Rotational levels J = 1 and 2 of a rigid model of D₂O

PROBLEM

D₂O is modelled as a rigid body of three point masses, free of external fields. The masses are m_O = 15.995 amu and m_D = 2.014 amu. Both O–D bonds have the assumed length r = 0.96 Å and enclose the assumed angle θ = 105°. The model has no vibrational motion, no stretching by rotation and no spin-dependent energy. All numerical results are those of this model.

(a) Find the principal moments of inertia and the rotational constants A > B > C.

(b) Derive the matrix of the Hamiltonian for a given J and split it into blocks.

(c) Find the levels with J = 1 and J = 2 in closed form, label them and evaluate them.

(d) Find the splittings of the pairs of levels that coincide for B = C, and the composition of the lowest state with J = 2.

(e) Show that the mean of the 2J + 1 levels of any J is J(J + 1)(A + B + C)/3. Check (c) against it.

(f) Assume that the D nuclei are identical bosons of spin 1, and that the electronic and vibrational state is unchanged by their exchange. Find the degeneracy of each level.

Conventions: angular momenta are in units of ħ. A level of energy E is quoted as the frequency ν = E/h, measured from J = 0. The principal axes a, b, c form a right-handed set with I_a < I_b < I_c.

SOLUTION

(a) Moments of inertia and rotational constants

Put O at the origin, the y axis along the bisector of the bond angle and the x axis in the molecular plane. The D nuclei lie at x = ±r sin(θ/2), y = r cos(θ/2), z = 0. The total mass is m = m_O + 2m_D = 20.023 amu. The centre of mass lies on the bisector at

y₀ = (2m_D/m) r cos(θ/2) = 0.1176 Å.

The reflections x → −x and z → −z leave the mass distribution unchanged. Hence the products of inertia about the centre of mass vanish, and the principal axes are parallel to x, y, z. The moments about them are

I_x = m_O y₀² + 2m_D [r cos(θ/2) − y₀]² = (2m_D m_O/m) r² cos²(θ/2),
I_y = 2m_D r² sin²(θ/2),
I_z = I_x + I_y.    (1)

The last line holds because all masses lie in the plane z = 0. The ratio I_y/I_x = (m/m_O) tan²(θ/2) exceeds 1, since θ > 90° and m > m_O. So a = x, b = y, c = z: the bisector is the b axis, and c is normal to the plane. With the data,

I_a = 1.0990 amu Å² = 1.8249 × 10⁻⁴⁷ kg m²,
I_b = 2.3365 amu Å² = 3.8798 × 10⁻⁴⁷ kg m²,
I_c = 3.4355 amu Å² = 5.7047 × 10⁻⁴⁷ kg m².

The rotational energy of a rigid body is ħ²J_a²/(2I_a) + ħ²J_b²/(2I_b) + ħ²J_c²/(2I_c). Let H denote this operator divided by h:

H = A J_a² + B J_b² + C J_c²,    (2)

A = h/(8π²I_a), B = h/(8π²I_b), C = h/(8π²I_c).

Since 1 J s/(kg m²) = 1 s⁻¹,

A = (6.6261 × 10⁻³⁴ J s)/(8π² × 1.8249 × 10⁻⁴⁷ kg m²) = 459.9 GHz,

and in the same way

B = 216.3 GHz, C = 147.1 GHz.

By (1) the constants of this planar body obey 1/C = 1/A + 1/B.

(b) Matrix of H and the Wang basis

Components of the angular momentum along body-fixed axes obey the commutation rules with reversed sign:

[J_a, J_b] = −iJ_c, [J_b, J_c] = −iJ_a, [J_c, J_a] = −iJ_b.

They commute with Ĵ² = J_a² + J_b² + J_c² and with the projection of the angular momentum on a space-fixed axis. So J and the space-fixed quantum number M are conserved, and the levels do not depend on M. Fix the integer J and M. Use the basis |K⟩ with

Ĵ²|K⟩ = J(J + 1)|K⟩, J_a|K⟩ = K|K⟩, K = −J, …, J.

Define J₊ = J_b + iJ_c and J₋ = J_b − iJ_c. The commutation rules give

[J_a, J₊] = −J₊, [J_a, J₋] = +J₋, J₊J₋ = Ĵ² − J_a² − J_a.

Thus J₋ raises K and J₊ lowers it. The third relation gives the squared norm of J₋|K⟩. Choose the phases so that the ladder elements are real and non-negative:

J₋|K⟩ = f(K)|K + 1⟩, J₊|K + 1⟩ = f(K)|K⟩,
f(K) = √[J(J + 1) − K(K + 1)].    (3)

Insert J_b² + J_c² = Ĵ² − J_a² and J_b² − J_c² = ½(J₊² + J₋²) into (2):

H = ½(B + C)(Ĵ² − J_a²) + A J_a² + ¼(B − C)(J₊² + J₋²).

The first two terms are diagonal. The third changes K by 2. The matrix is real and symmetric, with the elements

⟨K|H|K⟩ = ½(B + C)[J(J + 1) − K²] + AK²,    (4)

⟨K + 2|H|K⟩ = ¼(B − C) f(K) f(K + 1),    (5)

and zeros at all other values of the difference in K.

Two properties split this matrix. First, even K is not coupled to odd K. Second, f(−K − 1) = f(K), so (4) and (5) are unchanged when the sign of every K is reversed. The Wang basis consists of the combinations that are even (+) or odd (−) under this reversal:

|K,±⟩ = (|K⟩ ± |−K⟩)/√2 for K = 1, …, J,

together with |0⟩, which counts as +. In this basis H falls into at most four blocks: (even, +), (even, −), (odd, +), (odd, −).

(c) The levels

J = 0. The single state has ν = 0.

J = 1. Here J(J + 1) = 2 and f(−1) = f(0) = √2. Equations (4) and (5) give

⟨0|H|0⟩ = B + C,
⟨1|H|1⟩ = ⟨−1|H|−1⟩ = A + ½(B + C),
⟨1|H|−1⟩ = ½(B − C).

Each Wang state is alone in its block and is therefore an eigenstate. For |1,±⟩ the eigenvalue is ⟨1|H|1⟩ ± ⟨1|H|−1⟩. Hence

|0⟩: ν = B + C,
|1,−⟩: ν = A + C,
|1,+⟩: ν = A + B.    (6)

J = 2. Here J(J + 1) = 6, f(−1) = f(0) = √6 and f(−2) = f(1) = 2. The elements are

⟨0|H|0⟩ = 3(B + C),
⟨1|H|1⟩ = ⟨−1|H|−1⟩ = A + (5/2)(B + C),
⟨2|H|2⟩ = ⟨−2|H|−2⟩ = 4·A + B + C,
⟨1|H|−1⟩ = (3/2)(B − C),
⟨2|H|0⟩ = ⟨−2|H|0⟩ = (√6/2)(B − C).

Three Wang states are alone in their blocks:

|1,−⟩: ν = A + B + 4·C,
|1,+⟩: ν = A + 4·B + C,
|2,−⟩: ν = 4·A + B + C.    (7)

The block (even, +) contains |0⟩ and |2,+⟩. Its diagonal elements are 3(B + C) and 4·A + B + C. Its off-diagonal element is √2 ⟨2|H|0⟩ = √3 (B − C). Abbreviate

S = A + B + C, u = 2·A − B − C, v = √3 (B − C).

The diagonal elements become 2S − u and 2S + u, and the secular equation is

(2S − u − ν)(2S + u − ν) − v² = 0, that is (ν − 2S)² = u² + v².

Now u = (A − B) + (A − C), while B − C = (A − C) − (A − B). Therefore u² = (B − C)² + 4(A − B)(A − C), and

u² + v² = 4Δ², Δ = √[(B − C)² + (A − B)(A − C)].

The remaining two levels are

ν± = 2S ± 2Δ = 2(A + B + C) ± 2√[(B − C)² + (A − B)(A − C)].    (8)

Equations (6)–(8) rest on (2) with constant A, B, C and on the commutation rules. They hold for any rigid asymmetric top.

Labels. Each level is written as J with two subscripts, K_a and K_c. These are read from the two symmetric-top limits of (2):

B → C: ν = C J(J + 1) + (A − C)K_a²,
B → A: ν = A J(J + 1) − (A − C)K_c².

In both limits Δ → A − C. The level ν₋ tends to 6·C in the first limit and to 2·A + 4·C in the second, so K_a = 0 and K_c = 2. The level ν₊ tends to 4·A + 2·C and to 6·A, so K_a = 2 and K_c = 0. The labels of (6) and (7) follow by the same substitutions.

The five levels with J = 2 change partners without crossing as B runs from C to A: those with equal K_a meet at the left edge of the figure, and those with equal K_c at the right edge. The curves are (7) and (8) at fixed A = 459.9 GHz and C = 147.1 GHz. The vertical line marks the D₂O model, B = 216.3 GHz, where 2₁₂ and 2₁₁ are well apart while 2₂₁ and 2₂₀ still nearly coincide.

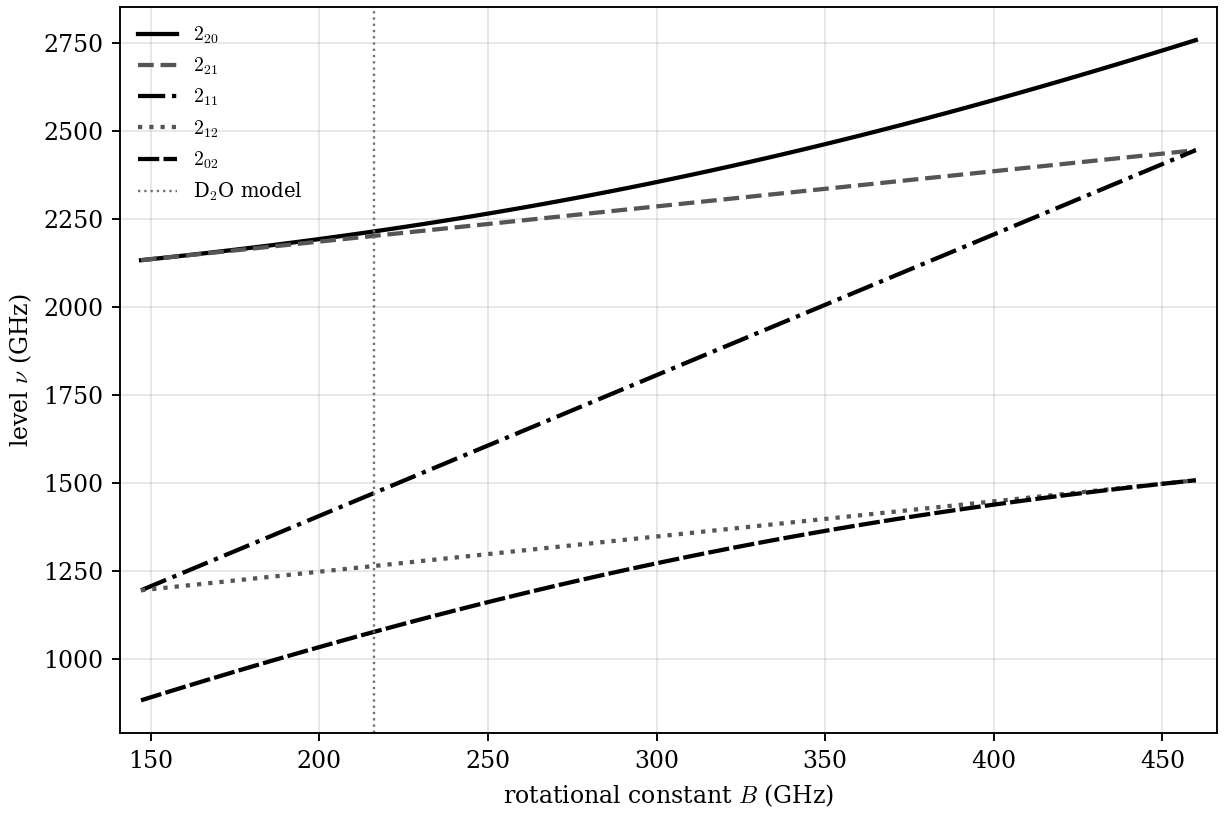

Numbers. With the constants from (a),

S = 823.3 GHz,
A − B = 243.6 GHz,
A − C = 312.8 GHz,
B − C = 69.2 GHz,
Δ = 284.5 GHz.

The levels in ascending order, as ν and as E = hν:

1₀₁: B + C = 363.4 GHz, E = 1.503 meV
1₁₁: A + C = 607.0 GHz, E = 2.510 meV
1₁₀: A + B = 676.2 GHz, E = 2.796 meV

2₀₂: 2S − 2Δ = 1077.5 GHz, E = 4.456 meV
2₁₂: A + B + 4·C = 1264.6 GHz, E = 5.230 meV
2₁₁: A + 4·B + C = 1472.2 GHz, E = 6.088 meV
2₂₁: 4·A + B + C = 2202.9 GHz, E = 9.110 meV
2₂₀: 2S + 2Δ = 2215.6 GHz, E = 9.163 meV

(d) Splittings and mixing

For B = C the elements (5) vanish, and the states K and −K have the same energy. For B > C the states K = 1 and K = −1 are coupled directly. Their splitting is linear in B − C:

ν(1₁₀) − ν(1₁₁) = B − C = 69.2 GHz,
ν(2₁₁) − ν(2₁₂) = 3(B − C) = 207.6 GHz.

The states K = 2 and K = −2 are coupled through K = 0. The level 2₂₁ stays at 2S + u, while 2₂₀ moves up to 2S + 2Δ. With u = 556.3 GHz and v = 119.8 GHz the splitting is

δ = ν(2₂₀) − ν(2₂₁) = 2Δ − u = v²/(2Δ + u) = 12.76 GHz.

For v → 0 at fixed u this tends to v²/(2u), which is quadratic in B − C. Since 2Δ > u, the same expression is an upper bound on δ; here it equals 12.91 GHz. The level 2₀₂ lies below its diagonal element by the same δ: ν(2₀₂) = 3(B + C) − δ.

For the eigenvectors put u = 2Δ cos 2φ and v = 2Δ sin 2φ. After 2S is subtracted, the block has the rows (−u, v) and (v, u). It maps the column (cos φ, −sin φ) to −2Δ times itself. Hence

|2₀₂⟩ = cos φ |0⟩ − sin φ |2,+⟩,
|2₂₀⟩ = sin φ |0⟩ + cos φ |2,+⟩.

Here tan 2φ = v/u = 0.215, so φ = 6.08°. In the state 2₀₂ a measurement of J_a gives K = 0 with probability cos²φ = 0.9888, and |K| = 2 with probability sin²φ = 0.0112.

(e) Mean of the levels

The sum of the 2J + 1 eigenvalues is the trace of H, which is the sum of (4) over K. Write

Q = ΣK² = J(J + 1)(2J + 1)/3,

with K running from −J to J. The sum of J(J + 1) over the same range is 3Q. Then

Tr H = ½(B + C)(3Q − Q) + AQ = (A + B + C)Q.

Divide by 2J + 1, so that each level counts once:

mean of ν = J(J + 1)(A + B + C)/3.    (9)

Check for J = 1. The levels (6) add to 2S, and their mean is 2S/3, as (9) requires. In numbers the sum is 1646.6 GHz and the mean is 548.9 GHz.

Check for J = 2. The levels (7) add to 6S. The root cancels in the sum of the pair (8), which is 4S. The total is 10S and the mean is 2S, as (9) requires. In numbers the sum is 8232.8 GHz and the mean is 1646.6 GHz.

(f) Degeneracies

A rotation by π about b leaves O in place and carries each D nucleus into the place of the other. Exchange of the two nuclei therefore acts on the rotational state as R = exp(−iπJ_b), and on the spin state as the swap of the two spins.

R commutes with J_b and reverses J_a and J_c. So it interchanges J₊ and J₋, and R|K⟩ = η_K|−K⟩ with a phase η_K. Apply R to the first equation of (3) and use f(−K − 1) = f(K). This gives η_K = η for all K, with one common η.

To find η, take the trace of R in two bases. In the basis |K⟩ the single diagonal element is that of K = 0, so Tr R = η. In the eigenbasis of J_b the trace is the sum of (−1)ᵏ over k = −J, …, J, which is (−1)ᴶ. Thus

R|0⟩ = (−1)ᴶ|0⟩, R|K,±⟩ = ±(−1)ᴶ|K,±⟩.

Both components of 2₀₂ and of 2₂₀ have R = +1. For all the levels found in (c), R = +1 when K_a + K_c is even and R = −1 when it is odd.

Two nuclei of the assumed spin 1 have 9 spin states. The 3 states with equal projections are symmetric under the swap. Each of the 3 pairs of unequal projections gives one symmetric and one antisymmetric state. That makes 6 symmetric and 3 antisymmetric states.

The total state of two identical bosons is symmetric under exchange. Levels with R = +1 therefore take the 6 symmetric spin states, and levels with R = −1 the 3 antisymmetric ones. Multiplying by the 2J + 1 values of M gives the degeneracy g:

0₀₀: R = +1, g = 6
1₀₁ and 1₁₀: R = −1, g = 3 × 3 = 9
1₁₁: R = +1, g = 3 × 6 = 18
2₁₂ and 2₂₁: R = −1, g = 5 × 3 = 15
2₀₂, 2₁₁ and 2₂₀: R = +1, g = 5 × 6 = 30